# Contact angle of islands on their own wetting layer

A molten metal can cover a substrate with a thin layer and still gather its remaining material into islands with a nonzero contact angle. The island and the layer are the same liquid, but the layer has a different free energy per area because the substrate lies close beneath its surface. This difference fixes the angle:

$$\cos\theta = 1+\frac{P(h_0)}{\gamma_f},\qquad -2\gamma_f<P(h_0)<0 .$$

Here $\gamma_f$ is the surface tension of the liquid, $h_0$ the layer thickness and $P$ the wetting potential defined below. The derivation first follows the surface profile from the layer into the island, then obtains the same angle by minimising the energy of a round island.

## Premises and conventions

1. The liquid is incompressible, isothermal and of fixed total volume. Evaporation, alloying with the substrate and gravity are left out. The substrate is flat and rigid.
2. The surface tension $\gamma_f$ is isotropic, and the film stores no elastic energy.
3. A flat film of thickness $h$ has the free energy per area
$$f(h)=\gamma_{fs}+\gamma_f+P(h),$$
where $\gamma_{fs}$ is the energy per area of the interface between thick film and substrate. The free energy of the same volume of bulk liquid has been subtracted, so $f$ contains no term proportional to $h$.
4. $P$ is smooth, tends to zero at large $h$, and is integrable there. It has a minimum at $h_0$ with $P''(h_0)>0$. We write $P_0=P(h_0)$. When $P_0<0$, it is taken as the lowest value of $P$, and $P$ rises monotonically from $h_0$ towards zero.
5. The thickness is treated as a continuous variable, also for a layer of atomic thickness.
6. The angle $\theta$ is measured through the liquid. "Large island" means the limit in which its radius of curvature $R$ tends to infinity.

For a sloping surface, $P(h)$ is counted per projected area. Where the surface overhangs, the projected element is counted with its sign. For an energy due to a substrate field acting on the liquid, this rule adds the liquid parts of each vertical column and leaves out the gap between them.

## Step 1: the energy of a profile

Take a long ridge, uniform along its length. Its surface is a curve $(x(t),h(t))$ that starts on the layer at the left and climbs into the ridge. A prime on $x$ or $h$ denotes a derivative with respect to $t$; a prime on $P$ denotes one with respect to $h$.

The volume per ridge length is $\int h\,x'\,dt$. We enforce its fixed value with a Lagrange multiplier $\lambda$, and minimise

$$G=\int\left[\gamma_f\sqrt{x'^2+h'^2}+\bigl(P(h)-\lambda h\bigr)x'\right]dt .$$

The term $\gamma_{fs}$ contributes a constant, because the total covered width is fixed.

The integrand contains $x'$ but not $x$. The Euler–Lagrange equation for $x$ therefore says that the derivative of the integrand with respect to $x'$ is constant along the curve. Let $\psi$ be the angle of the tangent, so that $x'/\sqrt{x'^2+h'^2}=\cos\psi$. Then

$$\gamma_f\cos\psi+P(h)-\lambda h=C. \tag{1}$$

This is a balance of horizontal forces. It also holds for an overhanging surface, where $\cos\psi<0$.

## Step 2: the layer fixes the constant

Far from the ridge the surface is flat at some thickness $h_L$. The Euler–Lagrange equation for $h$ is

$$\frac{d}{dt}\left(\frac{\gamma_f h'}{\sqrt{x'^2+h'^2}}\right)=\bigl(P'(h)-\lambda\bigr)x' .$$

On the flat layer the left side vanishes, which gives

$$P'(h_L)=\lambda. \tag{2}$$

There $\psi=0$, so $C=\gamma_f+P(h_L)-\lambda h_L$. Inserting this into (1) gives

$$\gamma_f\cos\psi=\gamma_f+P(h_L)-P(h)+\lambda(h-h_L). \tag{3}$$

Now consider heights at which $P(h)$ has vanished. Differentiating (3) along the arc length $s$, with $dh/ds=\sin\psi$, gives

$$-\gamma_f\sin\psi\,\frac{d\psi}{ds}=\lambda\sin\psi
\quad\Longrightarrow\quad
\frac{d\psi}{ds}=-\frac{\lambda}{\gamma_f}.$$

The outer profile is thus a circular arc of radius $R=\gamma_f/\lambda$. A large ridge corresponds to $\lambda\to0$.

## Step 3: the limit of a large ridge

As $\lambda\to0$, condition (2) and $P''(h_0)>0$ give $h_L\to h_0$ on the branch of solutions that starts at the minimum. At any fixed height, (3) becomes

$$\cos\psi(h)=1+\frac{P_0-P(h)}{\gamma_f}.$$

The contact angle is the slope angle reached above the range of $P$, but at heights small compared with $R$. We therefore let $h$ grow after taking $\lambda\to0$. Since $P(h)\to0$,

$$\boxed{\cos\theta=1+\frac{P_0}{\gamma_f}} \tag{4}$$

The detailed form of $P$ changes the curved foot of the ridge, but the angle depends on $P$ through $P_0$ alone.

A finite ridge has a small correction. Continue its circular arc down to the plane $h=h_L$. Equation (3) without the term $P(h)$ gives the angle there as $\cos\theta_R=1+P(h_L)/\gamma_f$. Expanding (2) about the minimum gives $h_L-h_0\simeq\lambda/P''(h_0)$, and hence

$$P(h_L)-P_0\simeq\frac{\lambda^2}{2P''(h_0)},\qquad
\cos\theta_R-\cos\theta\simeq\frac{\gamma_f}{2R^2P''(h_0)} .$$

When the angle is read at the top of the layer, its cosine thus approaches the limit as $1/R^2$.

## Step 4: a round island gives the same angle

For a round island, start with the substrate covered everywhere by the layer $h_0$. Then place a cap of liquid on the plane $h=h_0$, with volume $V$ above that plane and base radius $a$.

At fixed volume and base, a stationary liquid surface has constant mean curvature. A surface of revolution with this property that meets its axis smoothly is part of a sphere. With $c=\cos\theta$, its cap area, base area and volume are

$$A=2\pi R^2(1-c),\quad \pi a^2=\pi R^2(1-c^2),\quad V=\frac{\pi R^3}{3}(1-c)^2(2+c).$$

Under the base, the energy $\gamma_{fs}+\gamma_f+P_0$ of the layer is replaced by $\gamma_{fs}$. The cap adds $\gamma_fA$. The energy change is therefore

$$F=\gamma_fA-(\gamma_f+P_0)\pi a^2
=\pi\gamma_fR^2\left[2(1-c)-k(1-c^2)\right],\qquad k=1+\frac{P_0}{\gamma_f}. \tag{5}$$

The potential $P$ also acts in a strip along the rim. Because $P$ is integrable, this strip costs a finite energy per rim length at a fixed angle between $0$ and $\pi$. Its total grows as $R$, while the terms in (5) grow as $R^2$, so it drops out for large islands.

The radius changes with $c$ when $V$ is fixed. Setting the derivative of $\ln V$ to zero gives

$$\frac{1}{R}\frac{dR}{dc}=\frac13\left[\frac{2}{1-c}-\frac{1}{2+c}\right]=\frac{1+c}{(1-c)(2+c)} .$$

Differentiating (5) with this relation,

$$\frac{dF}{dc}=\pi\gamma_fR^2\left\{\frac{2(1+c)}{2+c}\left[2-k(1+c)\right]-2+2kc\right\}.$$

Over the common denominator $2+c$, the numerator in braces is

$$2(1+c)\left[2-k(1+c)\right]-2(1-kc)(2+c)=2(c-k),$$

so that

$$\left.\frac{dF}{dc}\right|_V=\frac{2\pi\gamma_fR^2}{2+c}\,(c-k). \tag{6}$$

The energy falls for $c<k$ and rises for $c>k$. Its minimum is at $c=k$, which is again (4).

## Step 5: the range of the potential

A finite angle here means $0<\theta<\pi$, or $-1<\cos\theta<1$. Inserting (4) gives

$$-2\gamma_f<P_0<0 .$$

Equation (6) shows what happens at and beyond each limit.

- **For $P_0\ge0$**, we have $k\ge1$. The energy falls all the way towards $c=1$, and the cap spreads. If $P_0>0$, the minimum at $h_0$ is a local one, because a sufficiently thick film has a lower $P$.
- **For $P_0\le-2\gamma_f$**, we have $k\le-1$. The energy falls all the way towards $c=-1$, and the cap contracts towards a sphere that touches the layer at a point.

Inside the range, premise 4 also ensures that the limiting profile of Step 3 exists. For every $h>h_0$ it gives $P_0<P(h)<0$, so $\cos\psi(h)$ lies strictly between $-1$ and $1$. The surface therefore climbs steadily from the layer to the angle $\theta$.

The lower limit has a direct meaning. Separate a thick film from the substrate so that the layer $h_0$ stays behind. This removes an interface of energy $\gamma_{fs}$, and creates a layer-covered substrate of energy $\gamma_{fs}+\gamma_f+P_0$ and a free liquid surface of energy $\gamma_f$. The work per area is

$$W=2\gamma_f+P_0=\gamma_f(1+\cos\theta).$$

The condition $P_0>-2\gamma_f$ states that this work is positive.

## Consequences for growth and measurement

At the minimum of (5), the island energy is

$$F=\pi\gamma_fR^2(1-k)^2(2+k)=\frac{3\gamma_fV}{R}. \tag{7}$$

At fixed angle $R\propto V^{1/3}$, so $F\propto V^{2/3}$. Let a flat film of thickness $H>h_0$ on a substrate area $S$ rearrange into the layer $h_0$ and one island. The island has volume $S(H-h_0)$, so its energy divided by $S$ vanishes as $S\to\infty$. The energy change per area then tends to $P_0-P(H)$, which is negative for $P_0<0$. A layer with islands, the Stranski–Krastanov morphology, thus has the lower energy here without any strain.

Equation (7) also gives the energy needed to add volume to an island, $dF/dV=2\gamma_f/R$. Adding volume to the layer costs $P'(h_L)$ per volume. Equilibrium between a round island and the layer therefore requires

$$P'(h_L)=\frac{2\gamma_f}{R},\qquad h_L-h_0\simeq\frac{2\gamma_f}{R\,P''(h_0)}. \tag{8}$$

For a measurement, let $b$ be the island height above the layer. From $b=R(1-\cos\theta)$ and $a=R\sin\theta$ follow

$$\frac{b}{a}=\tan\frac{\theta}{2},\qquad
\frac{P_0}{\gamma_f}=-2\sin^2\frac{\theta}{2}=-\frac{2(b/a)^2}{1+(b/a)^2}.$$

A height profile of a large island thus yields the ratio $P_0/\gamma_f$. Obtaining $P_0$ itself also requires $\gamma_f$.

## Numerical illustration: liquid Pb on a Pb monolayer on Cu(111)

This system is represented by a model with assumed parameters, so the results belong to the model. The assumed surface tension is $\gamma_f=$ 0.45 J/m². The assumed potential is

$$P(h)=\varepsilon\left[e^{-2(h-h_0)/w}-2e^{-(h-h_0)/w}\right],$$

with an assumed depth $\varepsilon=$ 0.06 J/m², an assumed layer thickness $h_0=$ 0.3 nm and an assumed decay length $w=$ 0.2 nm. Its minimum is $P_0=-\varepsilon$, with $P''(h_0)=2\varepsilon/w^2$. Since $0<\varepsilon<2\gamma_f$, a finite angle exists.

The surface steepens away from the layer and approaches the same contact angle $\theta$ for all three decay lengths $w$, while a larger $w$ stretches the curved foot to greater heights. The curves show the slope angle $\psi$ in the large-ridge limit of Step 3 against the height above the layer, with $\gamma_f=$ 0.45 J/m² and $\varepsilon=$ 0.06 J/m² held fixed.

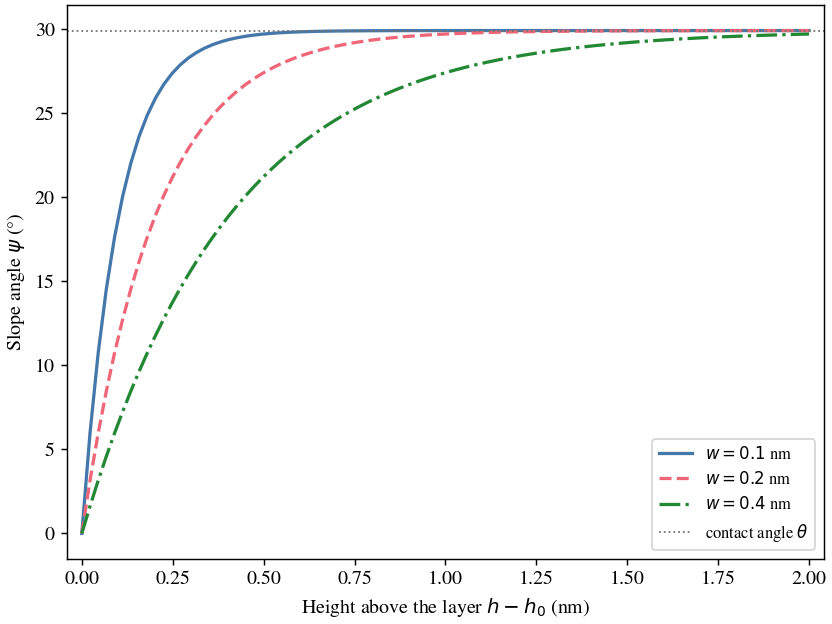

Equation (4) gives

$$\cos\theta=1-\frac{\varepsilon}{\gamma_f},$$

which is 0.8667, or $\theta=$ 29.9°. Direct numerical minimisation of (5) at fixed volume gives $\cos\theta=$ 0.8667. The work of separation $W$ is 0.840 J/m².

For an island with a given base radius of 500 nm:

| Quantity | Formula | Value |
|---|---|---|
| Radius of curvature | $R=a/\sin\theta$ | 1000 nm |
| Height above the layer | $b=a\tan(\theta/2)$ | 134 nm |
| Thickening of the layer | $h_L-h_0$ from (8) | 2.99 × 10⁻⁴ nm |

The thickening is less than one hundredth of $h_0$. The magnitude of $P$ falls to one hundredth of its depth at a height of 1.06 nm above $h_0$, which is less than one tenth of the island height. In this model, a layer whose energy per area lies 0.06 J/m² below that of a thick film supports islands with a contact angle of 29.9°.